\section*{Problem 1: Gibbs energy of decomposition under a gas}

A pure solid A decomposes into pure solids B$_j$ and $\nu$ moles of one gas G:
\begin{equation}
\mathrm{A(s)}\longrightarrow\sum_j b_j\,\mathrm{B}_j\mathrm{(s)}+\nu\,\mathrm{G(g)},\qquad \nu>0 .
\label{eq:reaction}
\end{equation}
The temperature $T$ is uniform, and the pressure of the pure gas G is held at $p$. The gas is ideal, and the chemical potentials of the solids are taken as independent of pressure. The symbols $\Delta H$ and $\Delta S$ denote the standard enthalpy and entropy of reaction per mole of reaction as written, with the gas at the standard pressure $p^\circ$.

(a) Find the chemical potential of the gas at pressure $p$.

(b) Find the Gibbs energy of reaction $\Delta G(T,p)$ and state which sign favours decomposition.

\subsection*{Solution}

(a) At constant temperature the chemical potential of a pure substance obeys $(\partial\mu/\partial p)_T=V_m$, where $V_m$ is the molar volume. For the ideal gas $V_m=RT/p$. Integration from $p^\circ$ to $p$ gives
\begin{equation}
\mu_G(T,p)=\mu_G^\circ(T)+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'
=\mu_G^\circ(T)+RT\ln\frac{p}{p^\circ}.
\label{eq:mu}
\end{equation}

(b) Let the reaction advance by $d\xi$ moles. The amount of A falls by $d\xi$, and the amounts of the products rise by $b_j\,d\xi$ and $\nu\,d\xi$. At constant $T$ and $p$ the Gibbs energy of the system therefore changes by $\Delta G\,d\xi$, with
\begin{equation}
\Delta G=\sum_j b_j\mu_{B_j}^\circ+\nu\mu_G-\mu_A^\circ .
\end{equation}
The standard parts of the chemical potentials add up to $\Delta H-T\Delta S$. With equation \eqref{eq:mu} this becomes
\begin{equation}
\Delta G(T,p)=\Delta H-T\Delta S+\nu RT\ln\frac{p}{p^\circ}.
\label{eq:dG}
\end{equation}
A spontaneous change at constant $T$ and $p$ lowers the Gibbs energy. Decomposition is favoured for $\Delta G<0$, the reverse reaction for $\Delta G>0$, and all the phases coexist at $\Delta G=0$.

\section*{Problem 2: The decomposition temperature}

Take $\Delta H>0$, and let $\Delta H$ and $\Delta S$ be independent of temperature.

(a) Find the temperature $T_d$ at which $\Delta G=0$ under the gas pressure $p$, and the condition for it to exist.

(b) Show on which side of $T_d$ the solid A decomposes.

(c) Show that $T_d$ does not change when the reaction equation is multiplied by a factor $\lambda>0$.

\subsection*{Solution}

(a) Collect the terms proportional to $T$ in equation \eqref{eq:dG}:
\begin{equation}
\Delta G=\Delta H-T S_p,\qquad S_p=\Delta S-\nu R\ln\frac{p}{p^\circ}.
\label{eq:Sp}
\end{equation}
The quantity $S_p$ is the entropy of reaction with the gas at pressure $p$ instead of $p^\circ$. For $S_p>0$ the equation $\Delta G=0$ has one positive root:
\begin{equation}
T_d=\frac{\Delta H}{\Delta S-\nu R\ln(p/p^\circ)} .
\label{eq:Td}
\end{equation}
For $S_p\le 0$, equation \eqref{eq:Sp} gives $\Delta G\ge\Delta H>0$ at every positive temperature, and no decomposition temperature exists. The condition $S_p>0$ is equivalent to
\begin{equation}
p<p^\circ\exp\!\left(\frac{\Delta S}{\nu R}\right).
\end{equation}

(b) With $S_p>0$, the slope $\partial\Delta G/\partial T=-S_p$ is negative. Hence $\Delta G>0$ below $T_d$, where A is stable against reaction \eqref{eq:reaction}, and $\Delta G<0$ above $T_d$, where decomposition is favoured.

(c) The factor $\lambda$ turns $\Delta H$, $\Delta S$ and $\nu$ into $\lambda\Delta H$, $\lambda\Delta S$ and $\lambda\nu$. It multiplies the numerator and the denominator of equation \eqref{eq:Td} alike and cancels. The three quantities must therefore refer to the same reaction equation.

\section*{Problem 3: Effect of the gas pressure}

Keep the premises of Problem 2, with $S_p>0$ at every pressure considered.

(a) Find $dT_d/d\ln p$.

(b) Express the decomposition temperature at $10p$ by that at $p$.

(c) Find the gas pressure $p_{eq}(T)$ at which A and its products coexist at a given temperature, and state which pressures keep A stable.

\subsection*{Solution}

(a) Differentiation of equation \eqref{eq:Td} with respect to $\ln p$ gives
\begin{equation}
\frac{dT_d}{d\ln p}=\frac{\nu R\,\Delta H}{S_p^2}=\frac{\nu R\,T_d^2}{\Delta H}>0 ,
\label{eq:slope}
\end{equation}
where the second form uses $S_p=\Delta H/T_d$. A lower gas pressure lowers the decomposition temperature.

(b) The reciprocal of equation \eqref{eq:Td} is linear in $\ln p$:
\begin{equation}
\frac{1}{T_d}=\frac{\Delta S}{\Delta H}-\frac{\nu R}{\Delta H}\ln\frac{p}{p^\circ}.
\end{equation}
A tenfold pressure subtracts $\nu R\ln 10/\Delta H$ from the right-hand side, so that
\begin{equation}
T_d(10p)=\frac{T_d(p)}{1-\nu R\,T_d(p)\ln 10/\Delta H}.
\label{eq:decade}
\end{equation}

(c) Setting $\Delta G=0$ in equation \eqref{eq:dG} and solving for the pressure gives
\begin{equation}
p_{eq}(T)=p^\circ\exp\!\left[\frac{1}{\nu R}\left(\Delta S-\frac{\Delta H}{T}\right)\right].
\label{eq:peq}
\end{equation}
At fixed $T$, $\partial\Delta G/\partial\ln p=\nu RT>0$. The solid A is thus stable for $p>p_{eq}(T)$, and its decomposition is favoured for $p<p_{eq}(T)$.

\section*{Problem 4: Errors in the thermodynamic data}

(a) Find the first-order change of $T_d$ for small errors $\delta H$ in $\Delta H$ and $\delta S$ in $\Delta S$.

(b) Now let the heat capacity of reaction $\Delta C$ be a constant other than zero, and let $\Delta H$ and $\Delta S$ be the values at a reference temperature $T_r$. Find the shift of the decomposition temperature to first order in $\Delta C$.

\subsection*{Solution}

(a) Equation \eqref{eq:Td} reads $T_d=\Delta H/S_p$, and an error in $\Delta S$ enters $S_p$ unchanged. Therefore
\begin{equation}
\delta T_d=\frac{\delta H}{S_p}-\frac{\Delta H}{S_p^2}\,\delta S
=\frac{T_d}{\Delta H}\,\delta H-\frac{T_d^2}{\Delta H}\,\delta S .
\label{eq:errors}
\end{equation}

(b) Kirchhoff's relations $d\Delta H/dT=\Delta C$ and $d\Delta S/dT=\Delta C/T$ integrate to
\begin{equation}
\Delta H(T)=\Delta H+\Delta C\,(T-T_r),\qquad
\Delta S(T)=\Delta S+\Delta C\ln\frac{T}{T_r}.
\end{equation}
Inserted into equation \eqref{eq:dG}, they give
\begin{equation}
\Delta G=\Delta H-TS_p+\Delta C\,b(T),\qquad
b(T)=T-T_r-T\ln\frac{T}{T_r}.
\label{eq:dGC}
\end{equation}
Write the root as $T_d+\delta$, with $T_d$ from equation \eqref{eq:Td}. Since $\Delta H-T_dS_p=0$, the condition $\Delta G=0$ becomes $\delta\,S_p=\Delta C\,b(T_d+\delta)$. To first order in $\Delta C$,
\begin{equation}
\delta=\frac{\Delta C\,b(T_d)}{S_p}.
\label{eq:shift}
\end{equation}
The function $b$ vanishes at $T_r$, and its derivative $-\ln(T/T_r)$ is positive below $T_r$ and negative above. Hence $b<0$ for $T\ne T_r$, and a negative $\Delta C$ raises the decomposition temperature. Expansion about $T_r$ gives the leading term
\begin{equation}
b(T)\simeq-\frac{(T-T_r)^2}{2T_r},
\end{equation}
so the shift is of second order in the distance between $T_d$ and $T_r$.

\section*{Problem 5: Silicon nitride in low-pressure nitrogen}

A film of a model silicon nitride decomposes to solid silicon in pure nitrogen:
\begin{equation}
\mathrm{Si_3N_4(s)}\longrightarrow 3\,\mathrm{Si(s)}+2\,\mathrm{N_2(g)} .
\label{eq:nitride}
\end{equation}
The film is treated as a bulk solid, and reaction \eqref{eq:nitride} is the one reaction considered. Per mole of Si$_3$N$_4$ the model has an assumed $\Delta H$ of 740 kJ/mol and an assumed $\Delta S$ of 330 J/(mol K), both stated for an assumed reference temperature of 1500 K. Its silicon is solid below an assumed melting temperature of 1700 K. The standard pressure is 100 kPa.

(a) Find $T_d$ at a nitrogen pressure of 1 Pa, with constant $\Delta H$ and $\Delta S$.

(b) Tabulate $T_d$ for nitrogen pressures from 0.1 Pa to 100 Pa, and find the pressure up to which the product is solid silicon.

(c) The film is to be annealed at 1450 K. Decide whether 1 Pa of nitrogen keeps it stable, and find the pressure that is needed.

(d) Let $\Delta H$ be uncertain by an assumed $\pm$10 kJ/mol and $\Delta S$ by an assumed $\pm$5 J/(mol K). Does the decision in (c) stand, and which pressure keeps the film stable for all values in these ranges?

(e) Find the shift of $T_d$ in (a) for an assumed constant $\Delta C$ of $-$20 J/(mol K).

\subsection*{Solution}

(a) One mole of nitride releases two moles of N$_2$, so $\nu=2$. The pressure term $-\nu R\ln(p/p^\circ)$ is 191.4 J/(mol K), which makes $S_p$ equal to 521.4 J/(mol K). Equation \eqref{eq:Td} then gives
\begin{equation}
T_d=\frac{\Delta H}{S_p}=\text{1419 K}.
\end{equation}
This lies below the assumed melting temperature, as reaction \eqref{eq:nitride} requires.

(b) The same formula gives

\begin{center}
\begin{tabular}{cc}
\hline
$p$ (Pa) & $T_d$ (K)\\
\hline
0.1 & 1322\\
1 & 1419\\
10 & 1532\\
100 & 1663\\
\hline
\end{tabular}
\end{center}

The steps between successive decades grow with pressure, in accord with equation \eqref{eq:decade}. Since $T_d$ rises with $p$, the product is solid silicon as long as $p$ is below $p_{eq}$ at the melting temperature. Equation \eqref{eq:peq} puts this limit at 178 Pa, and all four pressures lie below it. At the standard pressure the formula would return 2242 K, which is above the melting temperature. That value does not describe decomposition to solid silicon.

(c) At 1450 K and 1 Pa, equation \eqref{eq:Sp} gives a $\Delta G$ of −16.1 kJ/mol. It is negative, so decomposition is favoured. By equation \eqref{eq:peq} the coexistence pressure at the annealing temperature is
\begin{equation}
p_{eq}=\text{1.95 Pa},
\end{equation}
and the nitrogen pressure must exceed this value to keep the film stable.

(d) By equation \eqref{eq:Td}, $T_d$ rises with $\Delta H$ and falls with $\Delta S$. Its extremes therefore belong to opposite signs of the two errors:
\begin{equation}
T_d^{\max}=\frac{\Delta H+\delta H}{S_p-\delta S},\qquad
T_d^{\min}=\frac{\Delta H-\delta H}{S_p+\delta S}.
\end{equation}
At 1 Pa they are 1452 K and 1387 K. The annealing temperature lies between them, so the sign of $\Delta G$ in (c) is not settled within these ranges. The film is stable for all values in the ranges if the pressure exceeds $p_{eq}$ for the least stable case, $\Delta H-\delta H$ with $\Delta S+\delta S$:
\begin{equation}
p_{safe}=p^\circ\exp\!\left[\frac{1}{\nu R}\left(\Delta S+\delta S-\frac{\Delta H-\delta H}{T}\right)\right]
=\text{3.99 Pa}.
\end{equation}

The lowest of the three curves, $T_d^{\min}$, is the last to reach the annealing temperature of 1450 K as the nitrogen pressure rises, and it does so at $p_{safe}$. The curves give the decomposition temperature against pressure for a constant $\Delta H$ of 740 kJ/mol and $\Delta S$ of 330 J/(mol K), and its extremes for errors of $\pm$10 kJ/mol and $\pm$5 J/(mol K). To the right of $p_{safe}$ all three lie above the annealing temperature, so the film is stable throughout these ranges.

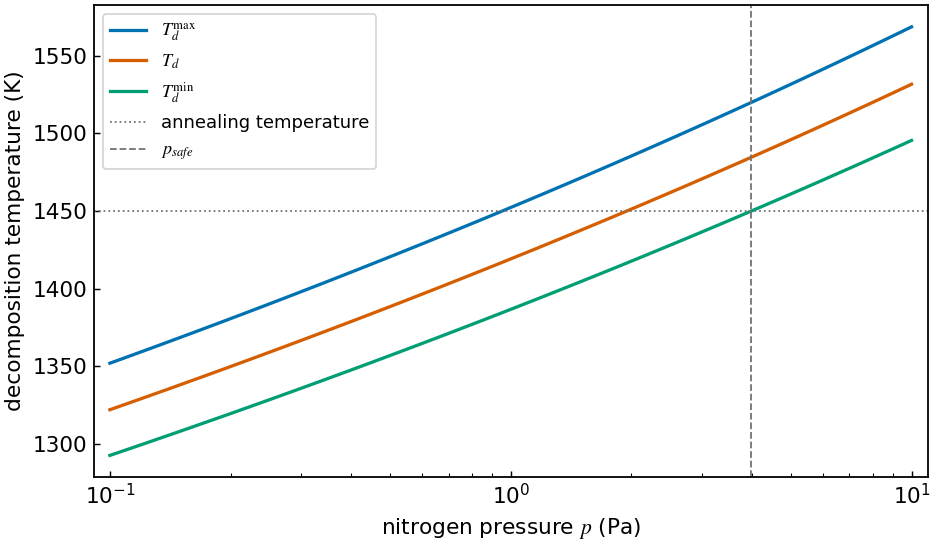

(e) Equation \eqref{eq:shift} with the reference temperature of 1500 K gives a shift of 0.085 K. It is smaller than the first-order error bound of 32.8 K that equation \eqref{eq:errors} gives when the magnitudes of its two terms are added. If the same $\Delta H$ and $\Delta S$ were instead values at 300 K, the numerical root of equation \eqref{eq:dGC} would lie 44.3 K above the result of (a), which exceeds that bound. For this model, constant values of $\Delta H$ and $\Delta S$ taken near $T_d$ therefore keep the heat-capacity error below the error of the data, while the same constants taken at 300 K do not.